# Two wall states in a bromine discharge

## The problem

**Lecturer:** A discharge produces Br atoms in a cylindrical chamber of radius $R$ = 20 cm and height $H$ = 10 cm. The atoms have mass $M$ = 79.9 amu, a uniform density $n$ and a Maxwellian velocity distribution at $T$ = 400 K. They are created at the rate $G$ = 1.1 × 10¹⁵ cm⁻³ s⁻¹, which is independent of $n$ and of the wall. The pump removes them with the rate constant $k_v$ = 5 s⁻¹.

The whole inner surface is alumina, and a fraction $y$ of it carries a passivating coat of silicon oxybromide. We describe this wall with four assumed parameters, so the results belong to the model and are not properties of the two materials. An atom that strikes the wall is lost, by whatever reaction, with the assumed probability $\gamma_b$ = 0.1 on bare alumina and $\gamma_p$ = 0.002 on the coat. The coverage grows at the rate $an^2(1-y)$ and is removed at the rate $by$, with the assumed values $a$ = 1 × 10⁻²⁸ cm⁶ s⁻¹ and $b$ = 0.01 s⁻¹. These rate laws are premises. The supply of silicon and oxygen is constant and is included in $a$.

- **(a)** Find the total loss rate constants $k_b$ and $k_p$ of Br for a bare and a fully coated chamber.
- **(b)** Derive the condition on $k_b/k_p$ for two stable steady states.
- **(c)** Find the steady states at the given $G$, and the range of $G$ in which two stable states exist.
- **(d)** Find the pumping rate constant above which no value of $G$ gives two stable states.
- **(e)** Repeat the search for steady states with the growth law $a_1n(1-y)$, where $a_1=\sqrt{ab}$.

## (a) The loss rates

**Student:** The Maxwellian flux onto a surface is $n\bar v/4$, with the mean speed $\bar v=\sqrt{8k_BT/\pi M}$ and $k_B$ the Boltzmann constant. That gives $\bar v$ = 326 m/s. The ratio of wall area to volume is $A/V=2/R+2/H$ = 30 m⁻¹. Each atom therefore hits the wall at the rate

$\nu=\tfrac14\bar v\,(A/V)$ = 2440 s⁻¹.

The wall loss rate constants are $\gamma_b\nu$ = 244 s⁻¹ and $\gamma_p\nu$ = 4.88 s⁻¹. So the contrast is $\gamma_b/\gamma_p$ = 50.

**Lecturer:** That is the contrast of the surfaces. The atom balance contains every loss, and in the coated chamber the pump takes more atoms than the wall does. Add it to both:

$k_b=\gamma_b\nu+k_v$ = 249 s⁻¹, and $k_p=\gamma_p\nu+k_v$ = 9.88 s⁻¹.

The contrast that we need is $r=k_b/k_p$ = 25.2. For a partly coated wall the two surfaces contribute in proportion to their areas:

$$k(y)=k_b(1-y)+k_py .$$

The weights add up to one, so the pump is counted once. The model is then

$$\frac{dn}{dt}=G-k(y)\,n,\qquad \frac{dy}{dt}=an^2(1-y)-by .$$

## (b) The condition for two states

**Student:** More atoms make more coat, more coat lowers the loss, and a lower loss leaves more atoms. That is positive feedback for any $r>1$. Why isn't that enough for two states?

**Lecturer:** Because the feedback has to be strong enough to bend the steady-state curve back on itself. Set both derivatives to zero. The first equation gives

$$n=\frac{G}{k_b(1-y)+k_py},$$

and the second gives $y/(1-y)=an^2/b$. Define the density scale $n_0=\sqrt{b/a}$ and the scaled density $x=n/n_0$. Then

$$y=\frac{x^2}{1+x^2},\qquad k=k_p\,\frac{r+x^2}{1+x^2}.$$

Insert this into $G=kn$ and write $g=G/(k_pn_0)$ for the scaled source:

$$g=f(x),\qquad f(x)=\frac{x\,(r+x^2)}{1+x^2}.$$

Each positive solution $x$ is one steady state.

**Student:** Multiplying out, I get a cubic,

$$x^3-gx^2+rx-g=0 .$$

A cubic has three roots whatever $r$ is.

**Lecturer:** Two of them may be complex. To count the positive ones, look at $f$. It starts at zero and grows without bound, so each $g>0$ is reached at least once. To be reached more than once, $f$ has to decrease somewhere. Differentiate it.

**Student:** The quotient rule gives

$$f'(x)=\frac{(r+3x^2)(1+x^2)-2x^2(r+x^2)}{(1+x^2)^2}=\frac{x^4-(r-3)x^2+r}{(1+x^2)^2}.$$

The numerator is a quadratic in $x^2$, with discriminant

$$(r-3)^2-4r=(r-1)(r-9).$$

That is positive for $r>9$, but also for $r<1$. So a coat that destroys atoms faster than the bare wall should work too.

**Lecturer:** Check the signs of the roots. For $r\le3$ no term of the numerator is negative and the constant term is positive, so $f'>0$ at every real $x$. That disposes of $r<1$. For $3<r<9$ the discriminant is negative, and again $f'>0$. At $r=9$ the numerator is $(x^2-3)^2$. The slope touches zero at $x=\sqrt3$, where $y=3/4$ and $g=3\sqrt3$, but $f$ is still strictly increasing. The steady state is therefore unique for every $r\le9$.

For $r>9$ the two roots in $x^2$ are real, and their sum $r-3$ and product $r$ are positive. Both are then positive:

$$x_\pm^2=\frac{r-3\pm\sqrt{(r-1)(r-9)}}{2}.$$

Now $f$ rises to a maximum at $x_-$, falls to a minimum at $x_+$ and rises again. There are three steady states when

$$r>9\quad\text{and}\quad f(x_+)<g<f(x_-).$$

**Student:** You have counted states, but you haven't shown that two are stable. And if you use $n=G/k(y)$ during a disturbance, you assume that the gas follows the wall instantly.

**Lecturer:** Then keep both differential equations. Small deviations of $(n,y)$ from a steady state evolve with the Jacobian matrix

$$J=\begin{pmatrix}-k&(k_b-k_p)\,n\\ 2an(1-y)&-(an^2+b)\end{pmatrix}.$$

At a steady state $an^2=bx^2$ and $1-y=1/(1+x^2)$. The trace is

$$S=-k-b(1+x^2),$$

which is negative, and the determinant is

$$D=bk_p\left[r+x^2-\frac{2(r-1)x^2}{1+x^2}\right]=bk_p\,(1+x^2)\,f'(x).$$

The eigenvalues are

$$\lambda_\pm=\tfrac12\left(S\pm\sqrt{S^2-4D}\right).$$

Where $f'>0$, the determinant is positive and both eigenvalues have negative real parts, so the state is stable. Where $f'<0$, the determinant is negative and $\lambda_+$ is positive, so the state is a saddle. The two outer states are stable and the middle one is unstable, whatever the ratio of the wall and gas time scales. Two stable states thus require $k_b/k_p>9$.

## (c) The states and the window

**Student:** Our $r$ = 25.2 passes that test. The scales are

$n_0$ = [(0.01 s⁻¹)/(1 × 10⁻²⁸ cm⁶ s⁻¹)]$^{1/2}$ = 1.00 × 10¹³ cm⁻³,

$k_pn_0$ = (9.88 s⁻¹)(1.00 × 10¹³ cm⁻³) = 9.88 × 10¹³ cm⁻³ s⁻¹.

The scaled source is $g$ = 11.1. The turning points are $x_-$ = 1.10 and $x_+$ = 4.58, where $f(x_-)$ = 13.2 and $f(x_+)$ = 9.63. Multiplying by $k_pn_0$ gives the edges of the window:

$G_\downarrow=k_pn_0f(x_+)$ = 9.51 × 10¹⁴ cm⁻³ s⁻¹,

$G_\uparrow=k_pn_0f(x_-)$ = 1.30 × 10¹⁵ cm⁻³ s⁻¹.

The given $G$ lies between them. I solve $f(x)=g$ numerically below $x_-$, between the turning points and above $x_+$:

| State | $x$ | $n$ (cm⁻³) | $y$ | $k$ (s⁻¹) | $\lambda_+$ (s⁻¹) |
|---|---|---|---|---|---|
| mostly bare, stable | 0.584 | 5.84 × 10¹² | 0.254 | 188 | −0.00695 |
| middle, unstable | 2.31 | 2.31 × 10¹³ | 0.843 | 47.5 | 0.0213 |
| mostly coated, stable | 8.23 | 8.23 × 10¹³ | 0.985 | 13.4 | −0.326 |

The two stable densities differ by a factor of 14.1. How can one source sustain both?

**Lecturer:** The source fixes the product $kn$. In the mostly bare chamber an atom lives for $1/k$ = 5.31 ms, and in the mostly coated one for 74.8 ms. The lifetimes differ by the same factor as the densities, so the same number of atoms is lost per second. The slower part of a small disturbance decays with the time constant $1/|\lambda_+|$, which is 144 s in the first state and 3.07 s in the second.

**Student:** Suppose I start in the mostly bare state and raise $G$ slowly past $G_\uparrow$. That state merges with the saddle and disappears. You will say that the chamber goes to the coated state, but couldn't it oscillate instead?

**Lecturer:** The divergence of the flow in the $(n,y)$ plane is $-k(y)-an^2-b$. It is negative throughout the strip $n\ge0$, $0\le y\le1$, so Bendixson's criterion excludes closed orbits. Trajectories cannot leave the strip, and they are bounded because $n$ decreases whenever it exceeds $G/k_p$. Outside the window there is a single steady state, and it is stable. By the Poincaré–Bendixson theorem every trajectory ends there.

We can also find where it lands. The three roots of the cubic have the product $g$. At an edge of the window two of them coincide at $x_\mp$, so the third is $f(x_\mp)/x_\mp^2$. On raising the source through $G_\uparrow$, the density goes from $n_0x_-$ = 1.10 × 10¹³ cm⁻³ to 1.10 × 10¹⁴ cm⁻³. On lowering it through $G_\downarrow$, the density goes from $n_0x_+$ = 4.58 × 10¹³ cm⁻³ to 4.58 × 10¹² cm⁻³. The two switches occur at different source strengths, which is hysteresis: in a slow sweep, the state inside the window depends on the side from which the window was entered.

## (d) Pumping

**Student:** The pump does nothing to the wall chemistry. How could it remove a bistability that comes from the wall?

**Lecturer:** It adds the same loss to both states and so pushes $r$ towards one. The condition from (b) reads

$$\frac{\gamma_b\nu+k_v}{\gamma_p\nu+k_v}>9\quad\Longleftrightarrow\quad k_v<k_v^*=\frac{(\gamma_b-9\gamma_p)\,\nu}{8}.$$

With our numbers,

$k_v^*$ = (244 s⁻¹ − 9 × 4.88 s⁻¹)/8 = 25.0 s⁻¹.

This corresponds to a residence time $1/k_v^*$ = 40.0 ms. At this or any faster pumping, the steady state is unique for every $G$. At slower pumping a window exists, although it need not contain the given $G$. If $\gamma_b\le9\gamma_p$, there is no window even with the pump closed off.

The source strength $G=kn$ that sustains a steady density $n$ is plotted for three pumping rates, with the wall parameters and the temperature held fixed. At our $k_v$ = 5 s⁻¹ the curve falls between $n_0x_-$ and $n_0x_+$, and the line at the given $G$ crosses it three times, with the unstable state on the falling part. At $k_v^*$ = 25.0 s⁻¹ that part has shrunk to a single point of zero slope, and at $2k_v^*$ the slope is positive everywhere.

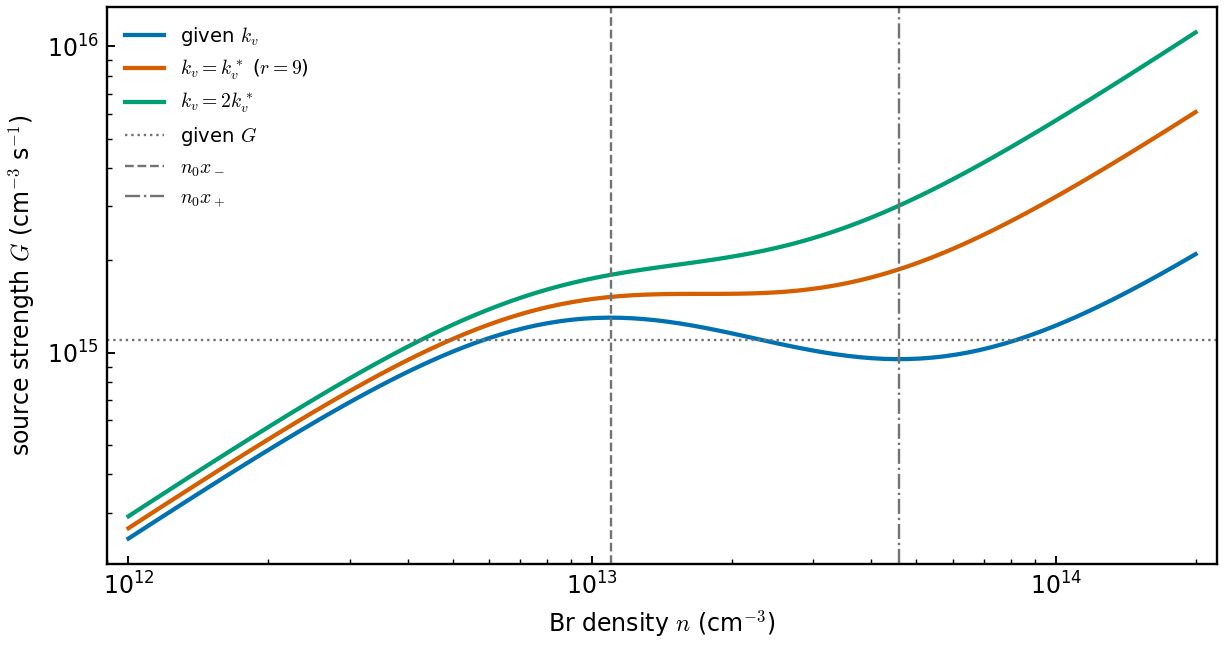

## (e) Linear growth

**Student:** Linear growth gives the same feedback loop, just weaker. I expect a threshold again, somewhere above nine.

**Lecturer:** Test that. With $a_1=\sqrt{ab}$ = 1.00 × 10⁻¹⁵ cm³ s⁻¹, the density scale $b/a_1$ equals our $n_0$. The wall balance now gives $y=x/(1+x)$, and the atom balance becomes

$$g=\frac{x\,(r+x)}{1+x},\qquad \frac{dg}{dx}=\frac{x^2+2x+r}{(1+x)^2}.$$

**Student:** Every term of that slope is positive, so there is one steady state for any $r$ and $G$. It is the positive root of $x^2+(r-g)x-g=0$:

$$x=\frac{g-r}{2}+\sqrt{\left(\frac{g-r}{2}\right)^2+g}.$$

Here $x$ = 0.750, so $n$ = 7.50 × 10¹² cm⁻³ and $y$ = 0.429. The Jacobian has a negative trace and the positive determinant $bk_p(x^2+2x+r)/(1+x)$, so the state is stable. But I still don't see why an enormous contrast cannot make up for the lower power.

**Lecturer:** Measure the strength of the feedback. Take growth $a_mn^m(1-y)$ with any order $m>0$, and put $u=a_mn^m/b$. The steady wall has $y=u/(1+u)$ and $k=k_p(r+u)/(1+u)$. Define the loop gain as the fractional fall of the loss rate per fractional rise of the density:

$$L=-\frac{d\ln k}{d\ln n}=\frac{m\,(r-1)\,u}{(1+u)(r+u)}.$$

Since $G=kn$, we have $d\ln G/d\ln n=1-L$. The curve bends back where $L>1$, that is, where $k$ falls faster than $1/n$. To find the largest gain, use

$$\frac{(1+u)(r+u)}{u}=(1+\sqrt r)^2+\frac{(u-\sqrt r)^2}{u}.$$

This is smallest at $u=\sqrt r$. For $r>1$, therefore,

$$L_{\max}=m\,\frac{\sqrt r-1}{\sqrt r+1}.$$

The contrast enters through a factor that stays below one, however large $r$ becomes. In our chamber $L_{\max}$ = 1.34 for quadratic growth and 0.668 for linear growth.

**Student:** So for $m\le1$ the gain never reaches one, and the state is unique. For $m>1$ the condition $L_{\max}>1$ becomes

$$\frac{k_b}{k_p}>\left(\frac{m+1}{m-1}\right)^2 .$$

With $m=2$ the square root of the contrast has to exceed three, so the bare chamber must lose Br atoms with a rate constant more than nine times that of the coated one.